Notes: Barron moments in a four-parameter ZnS model with negative TA modes

Conventions. γ_i = −d ln ω_i/d ln V, x_i = ħω_i/(kT), ⟨…⟩ is the mean over all modes, and

γ(n) = Σγ_i ω_i^n / Σω_i^n = −(1/n) d ln⟨ω^n⟩/d ln V,

where the second form needs n ≠ 0 and γ(0) is the plain mean of γ_i.

General statement. In the quasi-harmonic approximation each mode has energy E_i = ħω_i/2 + ħω_i/(exp x_i − 1) and adds γ_i E_i/V to the pressure. Differentiating the pressure by T at fixed V gives αK_T = Σγ_i C_i/V (α: volume expansion coefficient, K_T: isothermal bulk modulus), so

γ(T) ≡ VαK_T/C_V = Σγ_i C_i / ΣC_i.

For small x_i, C_i = k(1 − x_i²/12 + O(x_i⁴)). Expanding numerator and denominator:

γ(T) = γ(0) − [ħ²⟨ω²⟩/(12k²T²)] [γ(2) − γ(0)] + O(T⁻⁴).

At T = 0 the vibrational pressure is γ(1)E₀/V, with E₀ the zero-point energy.

Model. I keep only the three acoustic branches of a model ZnS crystal with N primitive cells: two TA and one LA. Each branch has N modes with density 3Nω²/ω_j³ up to its cutoff ω_j = kθ_j/ħ, and one γ_j for all its modes. My assumed parameters are θ_T = 100 K, θ_L = 200 K, γ_T = −0.5 and γ_L = 1.5.

Moments. For n > −3,

⟨ω^n⟩ = (2ω_T^n + ω_L^n)/(n + 3),
γ(n) = (2γ_T θ_T^n + γ_L θ_L^n)/(2θ_T^n + θ_L^n).

The factor 1/(n + 3) does not depend on volume, so γ(n) has a finite limit as n → −3, although ⟨ω^n⟩ diverges there. I call this limit γ(−3).

n = −3: γ = −0.382
n = 0: γ = 0.167
n = 1: γ = 0.500
n = 2: γ = 0.833

Direct solution. With D(y) = (3/y³)∫₀^y x⁴eˣ/(eˣ − 1)² dx, the heat capacity of a branch is NkD(θ_j/T), and

γ(T) = [2γ_T D(θ_T/T) + γ_L D(θ_L/T)] / [2D(θ_T/T) + D(θ_L/T)].

Cold limit: D(y) → 4π⁴/(5y³), so the weights become θ_j⁻³ and γ(T → 0) = γ(−3).

Hot limit: D(y) = 1 − y²/20 + O(y⁴), so

γ(T) = γ(0) − (γ_L − γ_T)(θ_L² − θ_T²)/(90T²) + O(T⁻⁴).

Putting ⟨ω²⟩ = (2ω_T² + ω_L²)/5 and the model's γ(2) − γ(0) into the general formula gives this same term. Its coefficient of −1/T² is 667 K².

Numerical comparison, integrating D directly:

T = 2 K: γ = −0.382; γ(−3) = −0.382
T = 40 K: γ = −0.104
T = 100 K: γ = 0.105
T = 300 K: γ = 0.15932; expansion through T⁻² = 0.15926

For K_T > 0, α has the sign of γ(T). The model therefore contracts on heating at 40 K and expands at 100 K; by continuity α vanishes somewhere between. The TA modes carry more weight in γ(−3) than in γ(0), because θ_T < θ_L.

Compared with its limits γ(−3) and γ(0), the directly integrated γ(T) stays near the first in the cold, then rises through zero and approaches the second from below. The plot shows it against temperature, with θ_T = 100 K, θ_L = 200 K, γ_T = −0.5 and γ_L = 1.5 held fixed.

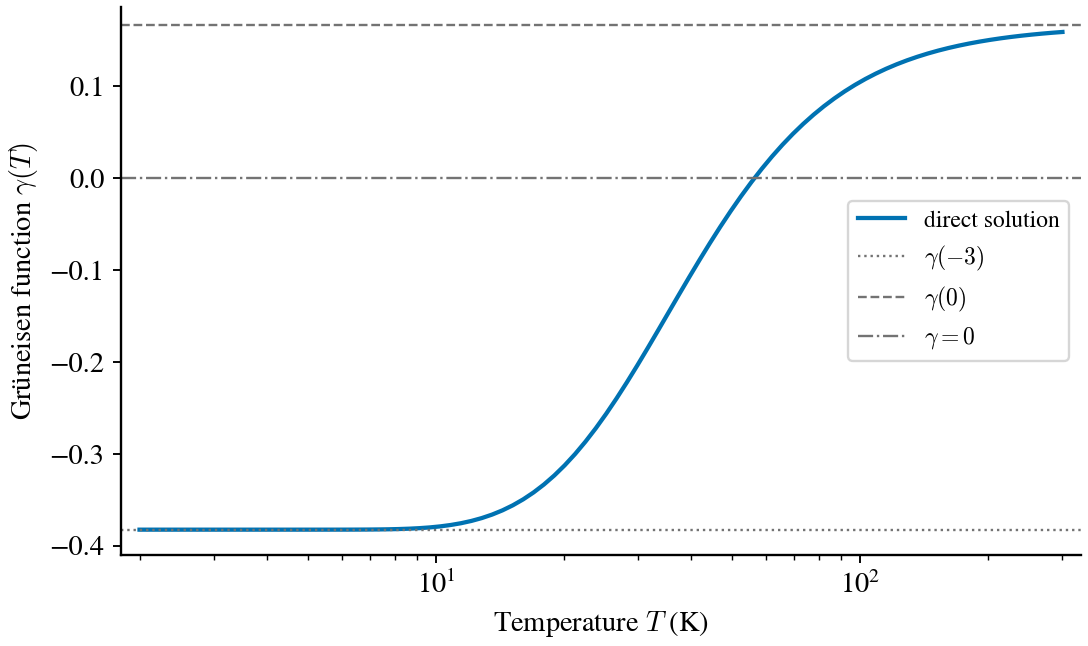

Zero-point check. E₀ = (3/8)Nk(2θ_T + θ_L), hence

P₀V/N = γ(1)E₀/N = (3/8)k(2γ_T θ_T + γ_L θ_L) = 6.46 meV per cell.

This is positive: the zero-point motion pushes outward, while the first heating from T = 0 makes the model contract. The two signs differ because one is set by γ(1) and the other by γ(−3).